## Appendix: Maximum wall temperature for cryogenic passivation

### A.1 Model, conventions and result

A cold via wall is passivated by a precursor that sticks to it and leaves it again by thermal desorption. Consider a small element of this wall at uniform temperature $T$, with $N$ adsorption sites per unit wall area. The model rests on the following premises.

1. All sites are alike, and each holds at most one precursor molecule.
2. Precursor molecules strike the element at a steady flux $J$, counted per unit wall area and unit time. The flux includes molecules released or reflected by other parts of the hole.
3. A molecule that strikes an empty site sticks with probability $s$, where $0<s\le 1$. A molecule that strikes a filled site does not stick.
4. An adsorbed molecule leaves by first-order desorption, with probability per unit time $n\,e^{-E/kT}$. Here $n$ is the prefactor, $E>0$ the desorption energy per molecule and $k$ the Boltzmann constant.
5. Desorption is the sole loss from the wall. Neighbouring molecules do not influence each other, and $s$, $n$, $N$, $E$ and $J$ do not depend on $T$.

The coverage $\theta$ is the filled fraction of the sites. The wall counts as passivated when its long-term coverage is at least a chosen threshold $c$, with $0<c<1$. Two rates per site shorten the notation:

$$a=\frac{sJ}{N},\qquad d(T)=n\,e^{-E/kT}. \tag{A1}$$

The first is the rate at which an empty site is filled, since each site receives the flux falling on an area $1/N$. The second is the rate at which a filled site is emptied. Both have the unit of inverse time. The dimensionless number

$$A=\frac{nNc}{sJ(1-c)} \tag{A2}$$

collects everything except the energy and the temperature. The result to be derived is

$$T\le T_{\max}=\frac{E}{k\ln A}\qquad\text{if } A>1, \tag{A3}$$

while for $A\le 1$ every finite positive temperature meets the coverage requirement. Temperatures are absolute and logarithms are natural.

### A.2 First derivation: balance of the adsorbed amount

This route follows the amount adsorbed per unit area, $N\theta$, as a continuous function of time. The empty fraction of the wall is $1-\theta$, and the same fraction of the impacts is taken to fall on empty sites. Sticking then adds molecules at the rate $sJ(1-\theta)$ per unit area. Desorption removes them at the rate $N\theta\,d$. The balance is therefore

$$N\frac{\mathrm d\theta}{\mathrm dt}=sJ(1-\theta)-nN\theta\,e^{-E/kT}. \tag{A4}$$

Division by $N$ and use of the rates in (A1) give

$$\frac{\mathrm d\theta}{\mathrm dt}=a-(a+d)\,\theta. \tag{A5}$$

At fixed $T$ this is a linear equation with constant coefficients. Multiplication by $e^{(a+d)t}$ turns it into

$$\frac{\mathrm d}{\mathrm dt}\left[\theta\,e^{(a+d)t}\right]=a\,e^{(a+d)t}. \tag{A6}$$

Integration from time zero, with initial coverage $\theta_0$, gives

$$\theta(t)=\frac{a}{a+d}+\left(\theta_0-\frac{a}{a+d}\right)e^{-(a+d)t}. \tag{A7}$$

Since $a+d>0$, the exponential term decays to zero. Every initial coverage thus leads to the same steady value,

$$\theta_\infty(T)=\frac{a}{a+d}=\frac{sJ}{sJ+nN\,e^{-E/kT}}. \tag{A8}$$

As $T$ rises, $e^{-E/kT}$ rises, the denominator grows and $\theta_\infty$ falls. The temperatures that keep the coverage at or above a threshold therefore lie on the cold side of any crossing point.

The requirement $\theta_\infty\ge c$ reads

$$sJ\ge c\left(sJ+nN\,e^{-E/kT}\right). \tag{A9}$$

The multiplication by the denominator keeps the direction of the inequality because that denominator is positive. Collecting the flux terms on the left gives

$$sJ(1-c)\ge nNc\,e^{-E/kT}. \tag{A10}$$

Both $sJ(1-c)$ and $e^{-E/kT}$ are positive. Division by their product, after exchange of the sides, leads to

$$e^{E/kT}\ge\frac{nNc}{sJ(1-c)}=A. \tag{A11}$$

The logarithm is an increasing function, so this is equivalent to

$$\frac{E}{kT}\ge\ln A. \tag{A12}$$

Two cases follow. If $A>1$, then $\ln A>0$, and multiplication by the positive quantity $kT/\ln A$ yields $T\le E/(k\ln A)$, which is (A3). If $A\le1$, the right side of (A12) is zero or negative while the left side is positive, so the inequality holds at every finite positive temperature.

Each step from (A9) to (A12) can be reversed. For $A>1$ the bound is thus both necessary and sufficient for a steady coverage of at least $c$, and equality in temperature gives equality in coverage.

### A.3 Second derivation: the time history of one site

This route uses no balance of rates. It follows a single site through its successive empty and filled periods and asks what fraction of a long time the site is filled.

**Empty periods.** Let the impacts on the site form a Poisson process of rate $J/N$. If each impact on the empty site sticks independently with probability $s$, the successful impacts form a Poisson process of rate $sJ/N=a$. The probability that the site is still empty a time $t$ after it was vacated is then $e^{-at}$. The mean length of an empty period is the integral of this survival probability:

$$u=\int_0^\infty e^{-at}\,\mathrm dt=\frac1a=\frac{N}{sJ}. \tag{A13}$$

**Filled periods.** By premise 4 a molecule present at time $t$ after its arrival leaves during the next interval $\mathrm dt$ with probability $d\,\mathrm dt$. Its survival probability $S(t)$ obeys $\mathrm dS/\mathrm dt=-d\,S$ with $S(0)=1$, so $S(t)=e^{-dt}$. The mean length of a filled period is

$$\tau(T)=\int_0^\infty e^{-dt}\,\mathrm dt=\frac1d=\frac1n\,e^{E/kT}. \tag{A14}$$

**Fraction of time filled.** Start the clock when the site has just been vacated. Let $U_i$ and $V_i$ be the lengths of the empty and filled periods in cycle $i$. The cycles are independent and identically distributed, with finite means. Write

$$X_M=\sum_{i=1}^{M}V_i,\qquad Y_M=\sum_{i=1}^{M}(U_i+V_i). \tag{A15}$$

By the strong law of large numbers, $X_M/M$ tends to $\tau$ and $Y_M/M$ tends to $u+\tau$, with probability one. The filled fraction after $M$ complete cycles, $X_M/Y_M$, therefore tends to $\tau/(u+\tau)$.

An observation may also end inside a cycle. If the end time $t$ lies between $Y_M$ and $Y_{M+1}$, the filled time up to $t$ lies between $X_M$ and $X_{M+1}$. The filled fraction $\phi(t)$ is then enclosed by

$$\frac{X_M}{Y_{M+1}}\le\phi(t)\le\frac{X_{M+1}}{Y_M}. \tag{A16}$$

The ratio $(M+1)/M$ tends to one, so both bounds tend to the same limit. Hence

$$\phi_\infty=\frac{\tau}{u+\tau}. \tag{A17}$$

**From one site to the wall.** At each instant the coverage of a patch is the average, over its sites, of an indicator that is one for a filled site and zero for an empty site. Averaging over time and averaging over a finite number of sites can be exchanged. The time-averaged coverage of the patch is therefore the average of the filled fractions of its sites, and each of these tends to $\phi_\infty$.

**Required stay.** The condition $\phi_\infty\ge c$ means $\tau\ge c\,(u+\tau)$, or $\tau(1-c)\ge c\,u$. Thus the mean stay must satisfy

$$\tau(T)\ge\tau_c,\qquad \tau_c=\frac{c}{1-c}\,u=\frac{cN}{(1-c)\,sJ}. \tag{A18}$$

The threshold coverage has become a minimum time of stay, set by the flux, the sticking probability and the site density.

**From stay to temperature.** According to (A14), $n\tau$ falls continuously from arbitrarily large values towards one as $T$ rises from zero without limit. If $n\tau_c>1$, there is one temperature at which $\tau=\tau_c$. At that temperature $E/kT=\ln(n\tau_c)$, so

$$T_{\max}=\frac{E}{k\ln(n\tau_c)}. \tag{A19}$$

Because $\tau$ decreases with $T$, the stay is long enough at this temperature and below it, and too short above it. Insertion of $\tau_c$ from (A18) gives $n\tau_c=nNc/[sJ(1-c)]=A$, and (A19) becomes (A3). If $n\tau_c\le1$, the mean stay exceeds $\tau_c$ at every finite positive temperature, and there is no upper bound.

This route gives the condition on the logarithm a direct meaning. The logarithm is positive when the required stay $\tau_c$ is longer than $1/n$, the value that the mean stay approaches at high temperature.

### A.4 What each route assumes

Both routes use the five premises of Section A.1. In both, the factor $1-c$ stems from site blocking. It enters the first route through the sticking rate $sJ(1-\theta)$ and the second through the empty part of each cycle.

**The balance route** assumes in addition that

- the adsorbed amount per unit area may be treated as a continuous quantity that changes at its mean rates;
- a fraction $1-\theta$ of the impacts falls on empty sites at every moment, whatever the earlier course of filling;

- the coverage to be compared with $c$ is the steady value, which (A7) approaches from every starting coverage.

Besides the bound this route supplies the course of the coverage in time.

**The single-site route** assumes in addition that

- successful impacts on an empty site form a Poisson process, so that the mean wait from the moment of vacancy is $1/a$;
- successive cycles are independent and identically distributed, with finite means;
- the coverage to be compared with $c$ is an average over a long time.

It does not need a large number of sites, because the argument holds for each site separately. Nor does (A17) depend on the full distribution of the stays. Independent stays that share another distribution with the same mean $\tau(T)$ give the same filled fraction and hence the same temperature bound. The exponential survival law serves to identify that mean with $e^{E/kT}/n$.

The premise that $s$, $n$, $N$, $E$ and $J$ are independent of temperature enters both routes at the last step. If they vary with $T$, inequality (A12) still decides whether a given temperature is admissible, with all quantities taken at that temperature. It then has to be solved as an implicit condition, and the admissible temperatures need not form a single interval.

### A.5 Precursor flux raised thirtyfold

Let a high-pressure process multiply the precursor flux at the wall by $g$, while $s$, $n$, $N$, $E$ and $c$ stay the same. Then $A$ is replaced by $A/g$. For $A>g>1$ the new bound is

$$T_g=\frac{E}{k(\ln A-\ln g)}. \tag{A20}$$

Taking reciprocals of the two bounds gives the shift in a form free of $A$:

$$\frac1{T_g}=\frac1{T_{\max}}-\frac{k\ln g}{E},\qquad T_g=\frac{T_{\max}}{1-(kT_{\max}/E)\ln g}. \tag{A21}$$

The denominator equals $1-\ln g/\ln A$ and is positive for $A>g$. The bound therefore moves to a higher temperature. If $g\ge A$, the raised flux removes the upper bound within the model.

For a small relative change of flux, differentiation of (A3) yields

$$\frac{\partial T_{\max}}{\partial\ln J}=\frac{kT_{\max}^2}{E},\qquad
\frac{\partial T_{\max}}{\partial c}=-\frac{kT_{\max}^2}{E}\,\frac{1}{c(1-c)}. \tag{A22}$$

More flux permits a warmer wall, and a stricter coverage requirement demands a colder one. For the finite factor considered here, (A21) is used instead of the derivative.

**Model values.** Take a model via wall with an assumed desorption energy of 0.4 eV, an assumed prefactor of 10¹³ $\mathrm{s^{-1}}$ and an assumed site density of 10¹⁵ $\mathrm{cm^{-2}}$. The assumed sticking probability is 0.1, and the assumed flux before the increase is 10¹⁸ $\mathrm{cm^{-2}\,s^{-1}}$. The required coverage is 0.9 and the flux factor is $g=$ 30. All temperatures and times below belong to this model.

The definition (A2) gives $A=$ 9.00 × 10¹¹, with $\ln A=$ 27.5. Since $A>g$, both bounds exist. They are $T_{\max}=$ 168.6 K before the increase and $T_g=$ 192.4 K after it, a gain of 23.8 K. The required mean stay falls from 90 ms to 3 ms.

**Coverage at the former limit.** Suppose the wall is kept at $T_{\max}$ while the flux is raised. At that temperature $d/a=(1-c)/c$ for the original flux. The raised flux multiplies $a$ by $g$, so (A8) gives

$$\theta_g=\frac{gc}{1-c+gc}. \tag{A23}$$

The model coverage rises from 0.9 to 0.9963. The gain can thus be taken as a warmer wall at the same coverage or as a fuller wall at the same temperature.

The fall of the coverage with temperature moves to a warmer wall when the flux is raised, and the crossing with the threshold moves from $T_{\max}$ to $T_g$. The curves show the steady coverage (A8) for the original flux and for the flux raised by $g=$ 30, with $E$, $n$, $N$ and $s$ held at the model values above. At $T_{\max}$ the curve for the raised flux is still close to full coverage.

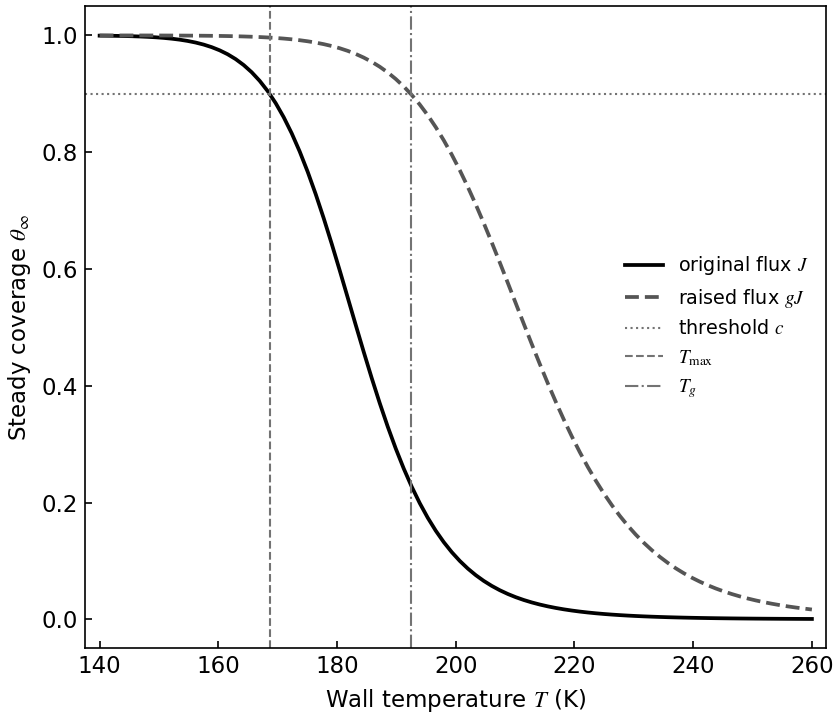

**Energy needed at the former limit.** Solved for the energy, (A12) reads $E\ge kT\ln A$. At fixed temperature the raised flux lowers this minimum energy by $kT\ln g$. At $T_{\max}$ the reduction is 49.4 meV in the model.

**Time to reach the threshold.** From a bare wall, (A7) becomes

$$\theta(t)=\frac{a}{a+d}\left[1-e^{-(a+d)t}\right]. \tag{A24}$$

At every finite time this lies below the steady value. At $T=T_{\max}$ the threshold is therefore approached but not reached in a finite time. At a lower temperature, where $\theta_\infty>c$, setting $\theta(t_c)=c$ gives

$$t_c=-\frac{1}{a+d}\ln\left(1-\frac{c}{\theta_\infty}\right). \tag{A25}$$

The right side of (A24) can also be written as $a\int_0^t e^{-(a+d)x}\,\mathrm dx$, which increases when $d$ decreases. Cooling therefore shortens $t_c$, towards the limit of vanishing desorption,

$$t_{\text{cold}}=\frac{N}{sJ}\ln\frac{1}{1-c}. \tag{A26}$$

No choice of wall temperature gives a filling time below this value. In the model it is 23.0 ms for the original flux and 0.768 ms for the raised flux. An intended exposure shorter than $t_{\text{cold}}$ cannot bring a bare wall to coverage $c$, even if (A3) is satisfied.

**Flux that varies with depth.** Let the hole floor consume precursor, so that the flux striking the wall near the floor is $fJ$, where $J$ is the flux striking the wall near the mouth. Let the wall temperature and the other wall parameters be the same at both places. By (A3), with $J$ replaced by $fJ$, the bound near the floor is

$$T_f=\frac{E}{k\left(\ln A-\ln f\right)}. \tag{A27}$$

For $f<1$ and $A>1$ this is lower than the bound near the mouth. The place with the smallest flux therefore sets the temperature of a uniformly cooled wall. Now let the high-pressure process multiply the wall flux by the same $g$ at every depth. The reciprocal temperature bound then shifts by $-k\ln g/E$ at every depth, as (A21) shows with $T_f$ in place of $T_{\max}$.

With an assumed flux ratio $f=$ 0.1, the model gives these bounds:

| Wall position | Original flux: bound in K | Raised flux: bound in K |
|---|---:|---:|
| Near the mouth | 168.6 | 192.4 |
| Near the floor | 155.6 | 175.6 |

For coverage of at least $c$ at both positions, the lower entry in each column applies. The raised flux thus lifts the limit for the uniformly cooled wall from 155.6 K to 175.6 K. Since $gf>1$ here, the wall near the floor receives more precursor after the increase than the wall near the mouth received before it, and its new bound lies above the original bound near the mouth.